# The cubic pressure-pulse law of electronic sputtering

A fast ion leaves an energy $S_e$ per unit path length, its electronic stopping power, along its track. If this energy raises the local pressure, the pressure gradient gives each molecule near the track an impulse, and the molecules that receive enough outward momentum leave the solid. This section solves a model in which the whole outward impulse comes from a single site, the point where the ion enters. The crater is then a hemisphere with radius proportional to $S_e$, and the yield $Y$, the number of molecules ejected per ion, is proportional to $S_e^3$. A scaling argument separates the features of the model that fix the exponent from those that fix the prefactor.

## Premises

The solid is a continuum of molecules of mass $M$ and number density $n$ that fills the half-space $z>0$. The coordinate $z$ is the depth, so the outward direction is $-\hat{\mathbf z}$. The ion enters at the origin and travels along the $z$ axis. The distance from the track is $\rho$, the distance from the entry point is $R=\sqrt{\rho^2+z^2}$, and the polar angle $\theta$ is measured from the track, so that $z=R\cos\theta$ and $\rho=R\sin\theta$.

1. **Track.** At time $t=0$ the ion deposits the energy $S_e$ per unit length on a line of zero width. The value of $S_e$ is the same at all depths.
2. **Spreading.** The deposited energy density $u(\mathbf r,t)$ obeys $\partial u/\partial t=\kappa\nabla^2u$ with a constant diffusivity $\kappa$.
3. **Pressure.** The pressure is $p=\Gamma u$, with a constant, positive, dimensionless $\Gamma$. The surface is free, so $p=0$ and hence $u=0$ at $z=0$.
4. **Impulse.** The force on a molecule is $-\nabla p/n$. It is evaluated at the initial position of the molecule throughout the pulse.
5. **Ejection.** A molecule is ejected if the outward component of its impulse reaches the threshold $q_c=\sqrt{2MU}$, where $U$ is the height of a planar surface barrier. The yield is $n$ times the volume in which this condition holds.

By premises 3 and 4 the impulse per molecule and its outward component are

$$
\mathbf q=-\frac{\Gamma}{n}\int_0^\infty\nabla u\,dt,\qquad
q_{\rm out}=-q_z=\frac{\Gamma}{n}\int_0^\infty\frac{\partial u}{\partial z}\,dt. \tag{1}
$$

## Summing the impulses along the track

An energy $E$ released at one point of an unbounded medium produces, at a distance $s$, the density $E\,G(s,t)$, where

$$
G(s,t)=\frac{e^{-s^2/4\kappa t}}{(4\pi\kappa t)^{3/2}},\qquad
\int_0^\infty G(s,t)\,dt=\frac{1}{4\pi\kappa s}. \tag{2}
$$

The time integral becomes a Gaussian integral under the substitution $w=s/\sqrt{4\kappa t}$. Taking its gradient, we find that a track element of length $dz'$, which carries $E=S_e\,dz'$, gives an impulse directed away from itself and of magnitude

$$
dq=\frac{\Gamma S_e}{4\pi\kappa n}\,\frac{dz'}{s^2}. \tag{3}
$$

The condition $u=0$ at the surface is met by pairing the element at depth $z'$ with an image of opposite sign at $-z'$. The element pushes a molecule away and the image pulls the molecule toward itself. Projecting both impulses on the outward direction and adding all elements gives

$$
q_{\rm out}=\frac{\Gamma S_e}{4\pi\kappa n}\int_0^\infty
\left\{\frac{z'-z}{[\rho^2+(z'-z)^2]^{3/2}}+\frac{z'+z}{[\rho^2+(z'+z)^2]^{3/2}}\right\}dz'.
$$

Each term is the derivative with respect to $z'$ of $-[\rho^2+(z'\mp z)^2]^{-1/2}$. The upper limit contributes nothing and the lower limit contributes $1/R$ for each term, so

$$
q_{\rm out}=\frac{\Gamma S_e}{2\pi\kappa n}\,\frac{1}{R}. \tag{4}
$$

The impulse of one element falls as the inverse square of the distance. The integration along the track supplies one power of length, and the impulse of the whole track falls as the inverse first power.

## The model has one site

Equation (4) depends on position through the distance from the entry point alone. The reason is seen in the initial condition. The track and its image together form the source $S_e\,\mathrm{sgn}(z)\,\delta^2(\boldsymbol\rho)$, which evolves into

$$
u=\frac{S_e}{4\pi\kappa t}\,e^{-\rho^2/4\kappa t}\,
\mathrm{erf}\!\left(\frac{z}{\sqrt{4\kappa t}}\right).
$$

The outward force is proportional to $\partial u/\partial z$, which obeys the same diffusion equation as $u$. Its initial value is the $z$ derivative of the source. This vanishes wherever the track is uniform, and the jump at the surface leaves $2S_e\,\delta^3(\mathbf r)$. Therefore

$$
\frac{\partial u}{\partial z}=2S_e\,G(R,t). \tag{5}
$$

As far as the outward force is concerned, the infinite track is equivalent to one site of strength $2S_e$ at the origin. Inserting Eq. (5) into Eq. (1) and using Eq. (2) reproduces Eq. (4).

The full impulse vector follows from the time-integrated density $W=\int_0^\infty u\,dt$. Integrating $\partial W/\partial z=S_e/(2\pi\kappa R)$ inward from $W=0$ at the surface gives

$$
W=\frac{S_e}{2\pi\kappa}\,\mathrm{arsinh}\frac{z}{\rho}
=\frac{S_e}{2\pi\kappa}\,Q_0(\cos\theta),
$$

where $Q_0(x)=\mathrm{artanh}\,x$ is the Legendre function of the second kind of degree zero. The field thus consists of one angular function and has no dependence on $R$. Its gradient gives

$$
\mathbf q=-\frac{\Gamma}{n}\nabla W=\frac{\Gamma S_e}{2\pi\kappa n}\,\frac{\hat{\boldsymbol\theta}}{R\sin\theta},
\qquad \hat{\boldsymbol\theta}=\cos\theta\,\hat{\boldsymbol\rho}-\sin\theta\,\hat{\mathbf z}. \tag{6}
$$

At the surface the impulse points straight outward. Deep in the solid and close to the track it points away from the axis.

## Crater and yield

By Eq. (4), the condition $q_{\rm out}\ge q_c$ holds inside the hemisphere $R\le R_c$, with

$$
R_c=\frac{\Gamma S_e}{2\pi\kappa n q_c}. \tag{7}
$$

The radius of the crater and its depth both equal $R_c$, and both are proportional to $S_e$. The yield is

$$
Y=\frac{2\pi}{3}\,nR_c^3
=\frac{\Gamma^3S_e^3}{12\pi^2\kappa^3n^2\,(2MU)^{3/2}}. \tag{8}
$$

This is the cubic pressure-pulse law. Two powers of $S_e$ come from the area of the crater and the third from its depth. No approximation has been made beyond premises 1 to 5.

Inside the crater $q_{\rm out}=q_cR_c/R$. The number of molecules whose outward momentum exceeds a value $q\ge q_c$ is therefore $Y(q_c/q)^3$. The kinetic energy of their outward motion, before the barrier is subtracted, adds up to

$$
E_{\rm out}=n\int_0^{R_c}U\,\frac{R_c^2}{R^2}\,2\pi R^2\,dR=2\pi nUR_c^3=3YU.
$$

Premise 2 contains no term for the transfer of energy from $u$ to this motion. A measure of that transfer is the ratio of $E_{\rm out}$ to the energy deposited on the part of the track inside the crater:

$$
\chi=\frac{E_{\rm out}}{S_eR_c}=\frac{S_e}{S_*},\qquad
S_*=\frac{4\pi\kappa^2nM}{\Gamma^2}. \tag{9}
$$

The ratio is independent of $U$ and grows linearly with $S_e$. For $S_e<S_*$ the outward motion of the ejected molecules carries less energy than that part of the track received.

## The general statement

The exponent in Eq. (8) does not depend on the crater being a hemisphere. Suppose that the energy spreads by a linear diffusion equation with constant coefficients, and that the geometry and the boundary conditions are unchanged by the dilatation $\mathbf r\to\lambda\mathbf r$ about the entry point. The uniform line source obeys $\delta^2(\lambda\boldsymbol\rho)=\lambda^{-2}\delta^2(\boldsymbol\rho)$. The functions $\lambda^2u(\lambda\mathbf r,\lambda^2t)$ and $u(\mathbf r,t)$ then solve the same problem, so

$$
u(\lambda\mathbf r,\lambda^2t)=\lambda^{-2}u(\mathbf r,t).
$$

In Eq. (1) the gradient contributes a further factor $\lambda^{-1}$ and the time integral a factor $\lambda^2$. Provided that this integral converges, $\mathbf q(\lambda\mathbf r)=\lambda^{-1}\mathbf q(\mathbf r)$. Since $\mathbf q$ is also linear in $S_e$, the outward impulse has the form

$$
q_{\rm out}=q_c\,\frac{R_c}{R}\,f(\Omega), \tag{10}
$$

where $R_c$ is given by Eq. (7) and $f$ is a dimensionless function of the direction $\Omega$ that does not depend on $S_e$. In each direction with $f>0$ the crater extends to $R=R_cf(\Omega)$. Integration over the directions that point into the solid gives

$$
Y=\frac{2\pi}{3}\,nR_c^3\,J,\qquad
J=\frac{1}{2\pi}\int_{f>0}f^3\,d\Omega. \tag{11}
$$

**If $J$ is finite and nonzero, the craters for different $S_e$ are geometrically similar, all their dimensions are proportional to $S_e$, and $Y\propto S_e^3$.** The one-site model is the case $f=1$, $J=1$.

Two variants show how the prefactor changes. In the first, the energy diffuses across $z=0$ as though the medium continued, so there is no image. The source jumps by $S_e$ instead of $2S_e$, and the outward impulse is halved. In the second, the free surface is kept, the lateral diffusivity is $\kappa$, and the diffusivity along the track is $a^2\kappa$. Rescaling the depth by $a$ gives $W=(S_e/2\pi\kappa)\,\mathrm{arsinh}(z/a\rho)$, whose $z$ derivative is proportional to $(z^2+a^2\rho^2)^{-1/2}$.

| Model | $f$ | Crater radius | Crater depth | $J$ |
|---|---|---|---|---|
| One site, free surface | $1$ | $R_c$ | $R_c$ | $1$ |
| No image | $1/2$ | $R_c/2$ | $R_c/2$ | $1/8$ |
| Anisotropic spreading | $(\cos^2\theta+a^2\sin^2\theta)^{-1/2}$ | $R_c/a$ | $R_c$ | $1/a^2$ |

The condition on $J$ cannot be dropped. If the threshold were applied to the magnitude $|\mathbf q|$ instead of the outward component, Eq. (6) would give $f=1/\sin\theta$, and $J$ would diverge at the axis. The region above threshold would be the infinite cylinder $\rho\le R_c$, with $\pi nR_c^2\propto S_e^2$ molecules per unit depth.

The power of $R$ in Eq. (10) matters as well. An outward impulse proportional to $S_ef(\Omega)/R^m$, with $m>0$, gives crater dimensions proportional to $S_e^{1/m}$ and, if the volume is finite, $Y\propto S_e^{3/m}$. An inverse-square law for the total impulse would thus give the exponent $3/2$. The cubic law needs $m=1$, which results from summing Eq. (3) along the track.

## Numbers for a model nitrogen film

Consider a film of frozen N₂ under MeV nitrogen ions at normal incidence, with a molecular mass $M$ of 28 amu. The other parameters are assumed, and the results belong to the model that they define: a density $n$ of 20 nm⁻³, a barrier $U$ of 0.08 eV, a pressure coefficient $\Gamma$ of 1 and a diffusivity $\kappa$ of 0.1 cm²/s. The ions are represented by the three assumed stopping powers in the table below.

The threshold corresponds to a speed $q_c/M$ of 743 m/s, and the molecular spacing $\ell=n^{-1/3}$ is 0.368 nm. Equations (7) to (9) give:

| $S_e$ (eV/nm) | $R_c$ (nm) | $R_c/\ell$ | $Y$ | $\chi$ |
|---|---|---|---|---|
| 500 | 1.85 | 5.01 | 264 | 0.0686 |
| 750 | 2.77 | 7.52 | 890 | 0.103 |
| 1000 | 3.69 | 10.0 | 2110 | 0.137 |

From the first row to the last the stopping power doubles, the radius and depth of the crater double, and the yield grows by a factor of 8. In each row the crater radius exceeds four molecular spacings, and $S_e$ lies below $S_*$, which is 7.29 keV/nm.

## A second length: the film thickness

A film of finite thickness $L$ is not invariant under dilatation, so Eq. (10) no longer follows. Let the track cross the whole film, and let the substrate admit no energy flux, so that $\partial u/\partial z=0$ at $z=L$. The source is then continued as an odd function about $z=0$ and as an even function about $z=L$. The result is a square wave with jumps $2S_e(-1)^j$ at $z=2jL$, for all integers $j$. The single site becomes a chain of sites of alternating sign:

$$
\frac{q_{\rm out}}{q_c}=R_c\sum_{j=-\infty}^{\infty}\frac{(-1)^j}{\sqrt{\rho^2+(z-2jL)^2}}.
$$

For $R\ll L$ we expand the terms with $j\ne0$ about the origin. The parts linear in $z$ cancel between $j$ and $-j$, and the constant parts add up to $\sum_{j\ge1}(-1)^j/(jL)=-(\ln2)/L$. Hence

$$
\frac{q_{\rm out}}{q_c}=R_c\left[\frac1R-\frac{\ln2}{L}+O\!\left(\frac{R^2}{L^3}\right)\right].
$$

Up to relative corrections of order $(R_c/L)^3$, the crater is still a hemisphere, now of radius $R_c/[1+(R_c/L)\ln2]$. To the same accuracy the yield $Y_L$ of the film and its local exponent are

$$
Y_L=\frac{Y}{[1+(R_c/L)\ln2]^3},\qquad
\frac{d\ln Y_L}{d\ln S_e}=\frac{3}{1+(R_c/L)\ln2}, \tag{12}
$$

where $Y$ is the half-space yield of Eq. (8).

For the model nitrogen film at 1000 eV/nm, an assumed thickness of 300 nm gives a ratio $Y_L/Y$ of 0.975 and a local exponent of 2.97. An assumed thickness of 30 nm gives 0.782 and 2.76. The additional sites lower both the yield and the exponent, and the cubic law of the one-site model is recovered as $R_c/L\to0$.

The thickness $L$ is varied in the plot, which shows the local exponent of Eq. (12) for the model nitrogen film at fixed stopping powers of 500, 750 and 1000 eV/nm. All three curves approach the half-space value 3 from below as the film becomes thicker. Since the exponent depends only on $R_c/L$, and $R_c\propto S_e$, doubling the stopping power doubles the thickness needed to come equally close to the cubic law.

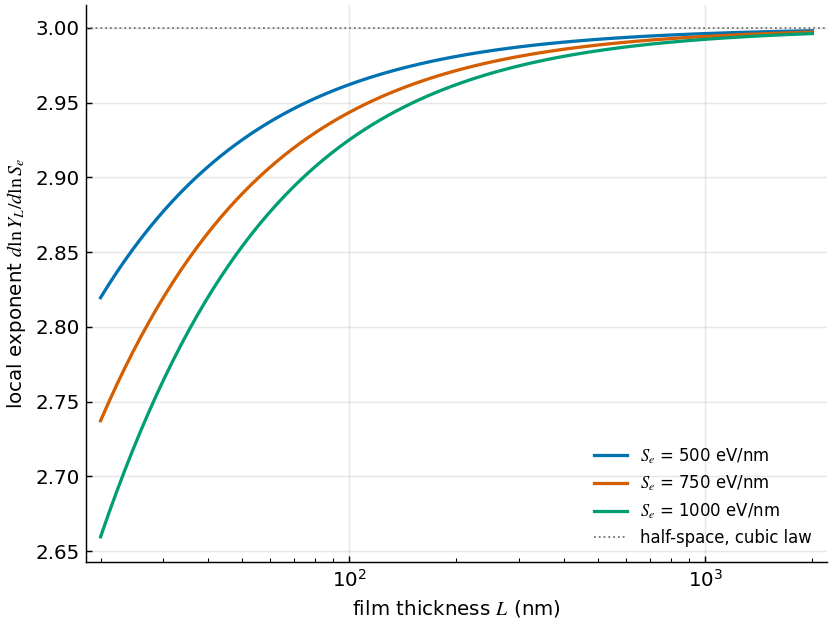

